# Where do the hydrogenic Slater integrals come from, and what 1s2s singlet–triplet gap do they give in C⁴⁺?

## Question

For hydrogenic orbitals of nuclear charge $Z$, the Slater integrals I need are, in hartree,

$$
\begin{aligned}
F^0(1s,1s)&=\tfrac{5}{8}Z, & F^0(1s,2s)&=\tfrac{17}{81}Z, & G^0(1s,2s)&=\tfrac{16}{729}Z,\\
F^0(1s,2p)&=\tfrac{59}{243}Z, & G^1(1s,2p)&=\tfrac{112}{2187}Z, & F^0(2s,2s)&=\tfrac{77}{512}Z,\\
F^0(2p,2p)&=\tfrac{93}{512}Z, & F^2(2p,2p)&=\tfrac{45}{512}Z. &&
\end{aligned}
$$

How are these fractions obtained, and why is each integral proportional to $Z$? I would like two derivations by different methods, so that one checks the other, and I would like to know what each assumes.

My application is the splitting between the $1s2s\,{}^1S$ and $1s2s\,{}^3S$ terms of the two-electron ion C⁴⁺. The product of the 1s and 2s functions changes sign, so what fixes the sign of the exchange integral?

## Answer

The factor $Z$ follows from a change of length scale. The fractions can be found in position space, by constructing the potential of one charge distribution and integrating the other against it. They can also be found in momentum space, by transforming both distributions and doing a single integral over wave number. The second method writes each exchange integral as the integral of a square, which fixes its sign.

### Conventions and the factor $Z$

I use Hartree atomic units, with lengths in Bohr radii and energies in $E_h$ = 27.2114 eV. The electrons are nonrelativistic and the nucleus is a fixed point charge. Every orbital is a bound eigenfunction of $-\tfrac12\nabla^2-Z/r$ with the same $Z$. It is written $u_a(r)Y_{lm}(\theta,\phi)/r$, where $a$ stands for $nl$, $u_a$ is real, and $\int_0^\infty u_a^2\,dr=1$.

Let $\mu$ be the cosine of the angle between the two electron positions, so that $r_{12}^2=r_1^2+r_2^2-2r_1r_2\mu$. Define radial kernels $w_k$ as the coefficients of the repulsion in Legendre polynomials:

$$
\frac1{r_{12}}=\sum_{k=0}^\infty w_k(r_1,r_2)P_k(\mu),\qquad
w_k=\frac{2k+1}{2}\int_{-1}^{1}\frac{P_k(\mu)}{r_{12}}\,d\mu .\tag{1}
$$

For two radial densities $\rho$ and $\sigma$, put

$$
I_k[\rho,\sigma]=\int_0^\infty\!\!\int_0^\infty \rho(r_1)\,w_k(r_1,r_2)\,\sigma(r_2)\,dr_1\,dr_2 .\tag{2}
$$

The direct and exchange Slater integrals are

$$
F^k(a,b)=I_k[u_a^2,u_b^2],\qquad G^k(a,b)=I_k[u_au_b,u_au_b],
$$

with no angular coefficient absorbed into either.

Now set $x=Zr$ and $u_a(r)=\sqrt Z\,v_a(x)$. The radial equation, divided by $Z^2$, becomes

$$
-\frac12v''+\left[\frac{l(l+1)}{2x^2}-\frac1x\right]v=-\frac{v}{2n^2},
$$

which does not contain $Z$. Its normalised solutions for $n=1$ and $n=2$ are

$$
v_{1s}=2xe^{-x},\qquad v_{2s}=\frac{x(2-x)}{2\sqrt2}e^{-x/2},\qquad v_{2p}=\frac{x^2}{2\sqrt6}e^{-x/2}.
$$

In (2) each density element is unchanged by the substitution, since $u_au_b\,dr=v_av_b\,dx$. The kernel is an inverse length, so $w_k(r_1,r_2)=Z\,w_k(x_1,x_2)$. Therefore

$$
I_k\big|_{Z}=Z\,I_k\big|_{Z=1}\tag{3}
$$

for any bound hydrogenic orbitals and any $k$. Both derivations below work at $Z=1$, where five densities are needed:

$$
\begin{aligned}
\rho_A&=v_{1s}^2=4x^2e^{-2x},\\
\rho_B&=v_{2s}^2=\tfrac18x^2(2-x)^2e^{-x},\\
\rho_C&=v_{2p}^2=\tfrac1{24}x^4e^{-x},\\
\rho_D&=v_{1s}v_{2s}=\tfrac1{\sqrt2}x^2(2-x)e^{-3x/2},\\
\rho_E&=v_{1s}v_{2p}=\tfrac1{\sqrt6}x^3e^{-3x/2}.
\end{aligned}\tag{4}
$$

### Route 1: potentials in position space

**Step 1. Reduce the double integral to a potential.** Let $x_<$ and $x_>$ be the smaller and the larger of the two radii. The generating function of the Legendre polynomials, $(1-2\eta\mu+\eta^2)^{-1/2}=\sum_k\eta^kP_k(\mu)$ for $|\eta|<1$, taken at $\eta=x_</x_>$, gives

$$
w_k=\frac{x_<^k}{x_>^{k+1}}.
$$

Splitting the integral over the first radius at the value $x$ of the second turns (2) into

$$
I_k[\rho,\sigma]=\int_0^\infty\sigma(x)\frac{y_k(x)}{x}\,dx,\qquad
y_k=x^{-k}M_k+x^{k+1}N_k,\tag{5}
$$

where the contributions from inside and outside the radius $x$ are

$$
M_k(x)=\int_0^xt^k\rho(t)\,dt,\qquad N_k(x)=\int_x^\infty t^{-k-1}\rho(t)\,dt .
$$

When $y_k$ is differentiated once, the two terms from the limits of integration cancel, leaving $y_k'=-kx^{-k-1}M_k+(k+1)x^kN_k$. A second differentiation gives the radial Poisson equation

$$
y_k''-\frac{k(k+1)}{x^2}\,y_k=-(2k+1)\frac{\rho}{x}.\tag{6}
$$

Thus $y_k/x$ is the radial factor of the multipole potential of order $k$. The homogeneous solutions of (6) are $x^{-k}$ and $x^{k+1}$. The condition $y_k(0)=0$ excludes the first, and boundedness at infinity excludes the second, so these two conditions determine $y_k$.

**Step 2. Find the potentials.** Repeated integration by parts gives, for $\beta>0$ and integer $n\ge0$,

$$
\int_x^\infty t^ne^{-\beta t}dt=\frac{n!}{\beta^{n+1}}\,T_n(\beta x)\,e^{-\beta x},\qquad
T_n(z)=\sum_{j=0}^n\frac{z^j}{j!}.\tag{7}
$$

Applied term by term to the densities (4), this yields:

| Density, $k$ | $M_k$ | $N_k$ |
|---|---|---|
| $\rho_A$, 0 | $1-(1+2x+2x^2)e^{-2x}$ | $(1+2x)e^{-2x}$ |
| $\rho_B$, 0 | $1-(1+x+\tfrac12x^2+\tfrac18x^4)e^{-x}$ | $\tfrac18(2+2x-x^2+x^3)e^{-x}$ |
| $\rho_C$, 0 | $1-T_4(x)e^{-x}$ | $\tfrac14T_3(x)e^{-x}$ |
| $\rho_C$, 2 | $30[1-T_6(x)e^{-x}]$ | $\tfrac1{24}(1+x)e^{-x}$ |
| $\rho_D$, 0 | $\tfrac{\sqrt2}{3}x^3e^{-3x/2}$ | $\tfrac{\sqrt2}{27}(4+6x-9x^2)e^{-3x/2}$ |
| $\rho_E$, 1 | $\tfrac{256}{81\sqrt6}[1-T_4(\tfrac32x)e^{-3x/2}]$ | $\tfrac{2}{9\sqrt6}(2+3x)e^{-3x/2}$ |

When the two columns are combined according to (5), the highest power of $x$ cancels in each row:

$$
\begin{aligned}
y_0^A&=1-(1+x)e^{-2x},\\
y_0^B&=1-\left(1+\tfrac34x+\tfrac14x^2+\tfrac18x^3\right)e^{-x},\\
y_0^C&=1-\left(1+\tfrac34x+\tfrac14x^2+\tfrac1{24}x^3\right)e^{-x},\\
y_2^C&=\frac{30}{x^2}\left[1-\left(T_4(x)+\tfrac1{144}x^5\right)e^{-x}\right],\\
y_0^D&=\tfrac{2\sqrt2}{27}\,x(2+3x)e^{-3x/2},\\
y_1^E&=\frac{256}{81\sqrt6\,x}\left[1-\left(1+\tfrac32x+\tfrac98x^2+\tfrac{27}{64}x^3\right)e^{-3x/2}\right].
\end{aligned}\tag{8}
$$

Each of these satisfies (6). The first three tend to 1 at large $x$, the charge of a normalised orbital. The function $y_0^D$ tends to zero, because 1s and 2s are orthogonal and their overlap density has no net charge.

**Step 3. Integrate against the second density.** Every remaining integral is (7) at $x=0$, namely $\int_0^\infty x^ne^{-\beta x}dx=n!/\beta^{n+1}$. All integrals in this step run from $0$ to $\infty$. The constant term of $y_0$ contributes $\int\sigma\,dx/x$, which is $1$ for $\rho_A$ and $\tfrac14$ for both $\rho_B$ and $\rho_C$.

Integrating $\rho_A$, $\rho_B$ and $\rho_C$ against the 1s potential $y_0^A/x$ gives

$$
\begin{aligned}
F^0(1s,1s)&=1-4\int(x+x^2)e^{-4x}dx=1-\tfrac14-\tfrac18=\tfrac58,\\
F^0(1s,2s)&=\tfrac14-\tfrac18\int(4x-3x^3+x^4)e^{-3x}dx=\tfrac14-\tfrac18\cdot\tfrac{26}{81}=\tfrac{17}{81},\\
F^0(1s,2p)&=\tfrac14-\tfrac1{24}\int(x^3+x^4)e^{-3x}dx=\tfrac14-\tfrac1{24}\cdot\tfrac{14}{81}=\tfrac{59}{243}.
\end{aligned}
$$

Within the $n=2$ shell, each density is integrated against its own potential:

$$
\begin{aligned}
F^0(2s,2s)&=\tfrac14-\tfrac1{64}\int(32x-8x^2-8x^3+2x^4-2x^5+x^6)e^{-2x}dx\\
&=\tfrac14-\tfrac1{64}\cdot\tfrac{51}{8}=\tfrac{77}{512},\\
F^0(2p,2p)&=\tfrac14-\tfrac1{576}\int(24x^3+18x^4+6x^5+x^6)e^{-2x}dx\\
&=\tfrac14-\tfrac1{576}\cdot\tfrac{315}{8}=\tfrac{93}{512},\\
F^2(2p,2p)&=\tfrac54\int x\left[e^{-x}-\left(T_4(x)+\tfrac1{144}x^5\right)e^{-2x}\right]dx\\
&=\tfrac54\left(1-\tfrac14-\tfrac14-\tfrac3{16}-\tfrac18-\tfrac5{64}-\tfrac5{128}\right)=\tfrac{45}{512}.
\end{aligned}
$$

The exchange integrals pair $\rho_D$ with $y_0^D$ and $\rho_E$ with $y_1^E$:

$$
\begin{aligned}
G^0(1s,2s)&=\tfrac2{27}\int(4x^2+4x^3-3x^4)e^{-3x}dx\\
&=\tfrac2{27}\left(\tfrac8{27}+\tfrac8{27}-\tfrac8{27}\right)=\tfrac{16}{729},\\
G^1(1s,2p)&=\tfrac{128}{243}\int x\left[e^{-3x/2}-\left(1+\tfrac32x+\tfrac98x^2+\tfrac{27}{64}x^3\right)e^{-3x}\right]dx\\
&=\tfrac{128}{243}\left(\tfrac49-\tfrac19-\tfrac19-\tfrac1{12}-\tfrac1{24}\right)=\tfrac{112}{2187}.
\end{aligned}
$$

Multiplication by $Z$, according to (3), gives the eight results.

### Route 2: form factors in momentum space

This route starts again from (1), (2) and (4).

**Step 1. Factorise the kernel.** Let $j_k$ be the spherical Bessel functions, with $j_0(z)=\sin z/z$, and let $x_{12}=Zr_{12}$. Dirichlet's integral $\int_0^\infty j_0(z)\,dz=\pi/2$ gives

$$
\frac1{x_{12}}=\frac2\pi\int_0^\infty j_0(qx_{12})\,dq .\tag{9}
$$

This is the Fourier representation of the Coulomb interaction after integration over the directions of the wave vector. The addition theorem for spherical Bessel functions reads

$$
j_0(qx_{12})=\sum_{k=0}^\infty(2k+1)\,j_k(qx_1)\,j_k(qx_2)\,P_k(\mu).
$$

Insert (9) into the projection integral in (1). Orthogonality of the Legendre polynomials selects one term of the sum, and that term is a function of $x_1$ times a function of $x_2$. The two radial integrations in (2) then separate:

$$
I_k[\rho,\sigma]=(2k+1)\,\frac2\pi\int_0^\infty f_k^\rho(q)\,f_k^\sigma(q)\,dq,\qquad
f_k^\rho(q)=\int_0^\infty\rho(x)\,j_k(qx)\,dx .\tag{10}
$$

To justify the change in the order of integration, cut (9) off at $q=Q$. The truncated integral is $(2/\pi)\,\mathrm{Si}(Qx_{12})/x_{12}$, where the sine integral $\mathrm{Si}$ is bounded. Also $x_{12}^2=(x_1-x_2)^2+2x_1x_2(1-\mu)$, so the truncated kernel is at most a constant times $[x_1x_2(1-\mu)]^{-1/2}$, whatever the value of $Q$. This bound is integrable over $\mu$ and against the densities (4). The dominated convergence theorem therefore permits the limit $Q\to\infty$.

For an exchange integral the two densities in (10) are the same, and the integrand is a square. Hence **$G^k>0$ for any such overlap density whose form factor $f_k$ is not identically zero**, regardless of the nodes of that density.

**Step 2. Find the form factors.** Taking the imaginary part of $\int_0^\infty xe^{-(\beta-iq)x}dx=(\beta-iq)^{-2}$ and dividing by $q$ gives

$$
\int_0^\infty x^2e^{-\beta x}j_0(qx)\,dx=\frac{2\beta}{(\beta^2+q^2)^2}.
$$

Rayleigh's formula, in the form $x^kj_k(qx)=(-q)^k(q^{-1}\partial_q)^kj_0(qx)$, extends this to any order:

$$
\int_0^\infty x^{k+2}e^{-\beta x}j_k(qx)\,dx=\frac{2\beta\,(k+1)!\,(2q)^k}{(\beta^2+q^2)^{k+2}}.\tag{11}
$$

Each further power of $x$ is produced by $-\partial_\beta$. For $k=0$ this gives

$$
\int_0^\infty x^3e^{-\beta x}j_0\,dx=\frac{2(3\beta^2-q^2)}{(\beta^2+q^2)^3},\qquad
\int_0^\infty x^4e^{-\beta x}j_0\,dx=\frac{24\beta(\beta^2-q^2)}{(\beta^2+q^2)^4}.
$$

With $\beta=2$ for $\rho_A$, $\beta=1$ for $\rho_B$ and $\rho_C$, and $\beta=\tfrac32$ for $\rho_D$ and $\rho_E$, the form factors are

$$
\begin{aligned}
f_0^A&=\frac{16}{(4+q^2)^2}, & f_0^B&=\frac{(1-q^2)(1-2q^2)}{(1+q^2)^4},\\
f_0^C&=\frac{1-q^2}{(1+q^2)^4}, & f_2^C&=\frac{2q^2}{(1+q^2)^4},\\
f_0^D&=\frac{4\sqrt2\,q^2}{(\frac94+q^2)^3}, & f_1^E&=\frac{2\sqrt6\,q}{(\frac94+q^2)^3}.
\end{aligned}\tag{12}
$$

At $q=0$ a monopole form factor equals the net charge of its density. This is 1 for $\rho_A$, $\rho_B$ and $\rho_C$, and 0 for $\rho_D$.

**Step 3. Integrate over $q$ when the exponents are equal.** The substitution $\tau=t^2/(1+t^2)$ turns the following integral into Euler's beta integral. For integers $n>m\ge0$, with $(-1)!!=1$,

$$
b_{m,n}\equiv\frac2\pi\int_0^\infty\frac{t^{2m}\,dt}{(1+t^2)^n}
=\frac{\Gamma(m+\frac12)\,\Gamma(n-m-\frac12)}{\pi\,\Gamma(n)}
=\frac{(2m-1)!!\,(2n-2m-3)!!}{2^{n-1}(n-1)!}.\tag{13}
$$

The values needed are

$$
\begin{aligned}
(b_{0,1},b_{0,2},b_{0,3},b_{0,4})&=\left(1,\tfrac12,\tfrac38,\tfrac5{16}\right),\\
(b_{1,6},b_{2,6})&=\tfrac1{256}(7,3),\\
(b_{0,8},b_{1,8},b_{2,8},b_{3,8},b_{4,8})&=\tfrac1{2048}(429,33,9,5,5).
\end{aligned}
$$

Put $q=2t$ in the first integral below and $q=\tfrac32t$ in the other two. Keeping the factor $2k+1$ of (10),

$$
\begin{aligned}
F^0(1s,1s)&=2\,b_{0,4}=\tfrac58,\\
G^0(1s,2s)&=32\left(\tfrac23\right)^7b_{2,6}=\tfrac{16}{729},\\
G^1(1s,2p)&=3\cdot24\left(\tfrac23\right)^9b_{1,6}=\tfrac{112}{2187}.
\end{aligned}
$$

In the $n=2$ shell the denominator is $(1+q^2)^8$, and the squared numerator of $f_0^B$ is $1-6q^2+13q^4-12q^6+4q^8$. Therefore

$$
\begin{aligned}
F^0(2s,2s)&=b_{0,8}-6b_{1,8}+13b_{2,8}-12b_{3,8}+4b_{4,8}=\tfrac{77}{512},\\
F^0(2p,2p)&=b_{0,8}-2b_{1,8}+b_{2,8}=\tfrac{93}{512},\\
F^2(2p,2p)&=5\cdot4\,b_{2,8}=\tfrac{45}{512}.
\end{aligned}
$$

**Step 4. Integrate over $q$ when the exponents differ.** Put $s=1+q^2$, so that $4+q^2=s+3$, and expand in partial fractions:

$$
\begin{aligned}
f_0^Af_0^B&=\frac{16(2-s)(3-2s)}{s^4(s+3)^2}
=\frac{16}{81}\left[\frac{54}{s^4}-\frac{99}{s^3}+\frac{78}{s^2}-\frac{41}{s}+\frac{45}{(s+3)^2}+\frac{41}{s+3}\right],\\
f_0^Af_0^C&=\frac{16(2-s)}{s^4(s+3)^2}
=\frac{16}{243}\left[\frac{54}{s^4}-\frac{63}{s^3}+\frac{36}{s^2}-\frac{17}{s}+\frac{15}{(s+3)^2}+\frac{17}{s+3}\right].
\end{aligned}
$$

The operation $(2/\pi)\int_0^\infty dq$ sends $s^{-n}$ to $b_{0,n}$ and $(s+3)^{-n}$ to $2^{1-2n}b_{0,n}$. The six fractions in each bracket thus receive the weights $\tfrac1{16}(5,6,8,16,1,8)$, in the order written, and

$$
\begin{aligned}
F^0(1s,2s)&=\tfrac1{81}(270-594+624-656+45+328)=\tfrac{17}{81},\\
F^0(1s,2p)&=\tfrac1{243}(270-378+288-272+15+136)=\tfrac{59}{243}.
\end{aligned}
$$

All eight values agree with Route 1, and (3) again supplies the factor $Z$.

A shallow negative lobe follows the 2s node at $x=2$ in the position-space integrand of $G^0(1s,2s)$, $\rho_D\,y_0^D/x$, plotted here against $x$ at $Z=1$. The momentum-space integrand $(2/\pi)(f_0^D)^2$, drawn against $q$ on the same axis, is a square and never falls below zero. Both curves enclose the same net area, $16/729$ = 0.02195, but only the second makes its sign evident before the integration is done.

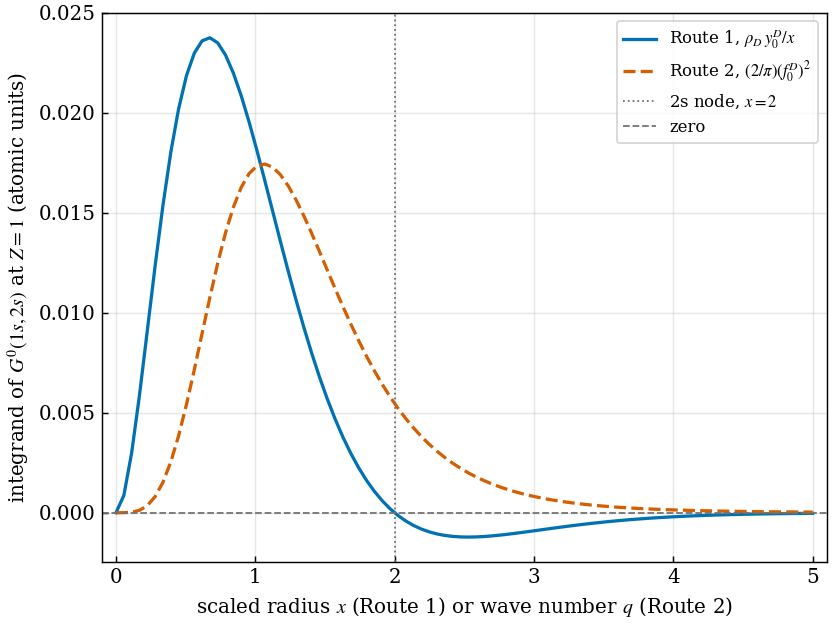

### The 1s2s gap in C⁴⁺

For carbon, $Z$ = 6, and the integrals take these values:

| Integral | Coefficient of $ZE_h$ | As a decimal | Value for carbon (eV) |
|---|---|---|---|
| $F^0(1s,1s)$ | $5/8$ | 0.62500 | 102.04 |
| $F^0(1s,2s)$ | $17/81$ | 0.20988 | 34.27 |
| $G^0(1s,2s)$ | $16/729$ | 0.02195 | 3.58 |
| $F^0(1s,2p)$ | $59/243$ | 0.24280 | 39.64 |
| $G^1(1s,2p)$ | $112/2187$ | 0.05121 | 8.36 |
| $F^0(2s,2s)$ | $77/512$ | 0.15039 | 24.55 |
| $F^0(2p,2p)$ | $93/512$ | 0.18164 | 29.66 |
| $F^2(2p,2p)$ | $45/512$ | 0.08789 | 14.35 |

In the scaled coordinates the two-electron Hamiltonian is

$$
H=Z^2\left[\sum_{i=1}^2\left(-\frac12\nabla_{x_i}^2-\frac1{x_i}\right)+\frac1Z\,\frac1{x_{12}}\right].\tag{14}
$$

Treat the repulsion in first-order degenerate perturbation theory, with $1/Z$ as the expansion parameter. The unperturbed level at $-\tfrac12Z^2(1+\tfrac14)=-\tfrac58Z^2$ contains the configurations 1s2s and 1s2p. They have opposite parity and the repulsion conserves parity, so it does not connect them.

The spatial states of 1s2s are spanned by the products $1s(1)\,2s(2)$ and $2s(1)\,1s(2)$. Both orbitals are spherical, so the angular integration selects the $k=0$ term of (1) with coefficient 1. The matrix of the repulsion in this basis is

$$
\begin{pmatrix}F^0(1s,2s)&G^0(1s,2s)\\G^0(1s,2s)&F^0(1s,2s)\end{pmatrix}.
$$

Its symmetric eigenvector has the eigenvalue $F^0+G^0$, and its antisymmetric eigenvector has $F^0-G^0$. The complete wave function must be antisymmetric under exchange of the electrons. The symmetric spatial function therefore goes with the spin singlet, and the antisymmetric one with the triplet:

$$
E({}^1S)=-\tfrac58Z^2+\tfrac{169}{729}Z,\qquad E({}^3S)=-\tfrac58Z^2+\tfrac{137}{729}Z .
$$

The first-order gap is

$$
\boxed{\Delta E=E({}^1S)-E({}^3S)=2G^0(1s,2s)=\tfrac{32}{729}\,Z\,E_h .}
$$

For C⁴⁺ the energies through first order are -21.1091 $E_h$ for the singlet and -21.3724 $E_h$ for the triplet, measured from the bare nucleus with both electrons at rest at infinity. The first-order gap is 0.2634 $E_h$, or **7.17 eV**. The triplet is the lower term because $G^0$ is positive.

### What each route assumes

**Premises shared by both.** Both routes use the interaction $1/r_{12}$, the definitions (1) and (2), and the hydrogenic densities (4). Proportionality to $Z$ rests on two facts: the interaction is homogeneous of degree $-1$ in the coordinates, and all orbitals are fixed functions of $Zr$, apart from normalisation. The second fact belongs to the bare nuclear field. An electron in the field of the nucleus plus a hydrogenic 1s charge cloud has the potential energy $Z^2[-1/x+y_0^A(x)/(Zx)]$. Here $Z$ remains inside the bracket, so the argument for (3) does not carry over to orbitals recomputed in that screened field.

**Route 1** assumes that the kernel has the form $x_<^k/x_>^{k+1}$, which makes $y_k$ the solution of the radial Poisson equation (6) that vanishes at the origin and stays bounded at infinity. For these boundary conditions it suffices that the density vanish at least as fast as $x^{k+2}$ at the origin and decay exponentially, as each density does for the $k$ at which it is used. Equations (5) and (6) hold for any continuous density with these properties, hydrogenic or not. The hydrogenic form enters through (7), which needs a polynomial times an exponential.

**Route 2** assumes the representation (9), the Bessel addition theorem, and the interchange of the wave-number integral with the spatial ones. By the bound found above, that interchange holds when $\int_0^\infty|\rho|\,x^{-1/2}dx$ is finite for both densities. Equation (10) and the positivity of $G^k$ hold under this condition, again for hydrogenic and other orbitals alike. The hydrogenic form enters through (11), which makes the form factors rational functions of $q$. This route uses no ordering of the radii and none of the potentials (8), while Route 1 uses none of the form factors (12), so their agreement checks the kernels and the integrations independently.

**The gap** needs two further premises: the Hamiltonian (14), which has a fixed point nucleus and no relativistic or spin-dependent terms, and truncation at first order in the repulsion. By (14), the term of order $p$ in the perturbation series carries the factor $Z^{2-p}$. The fraction $32/729$ is thus the coefficient of the leading term in the expansion of the gap in descending powers of $Z$, and 7.17 eV is the value of that leading term for C⁴⁺.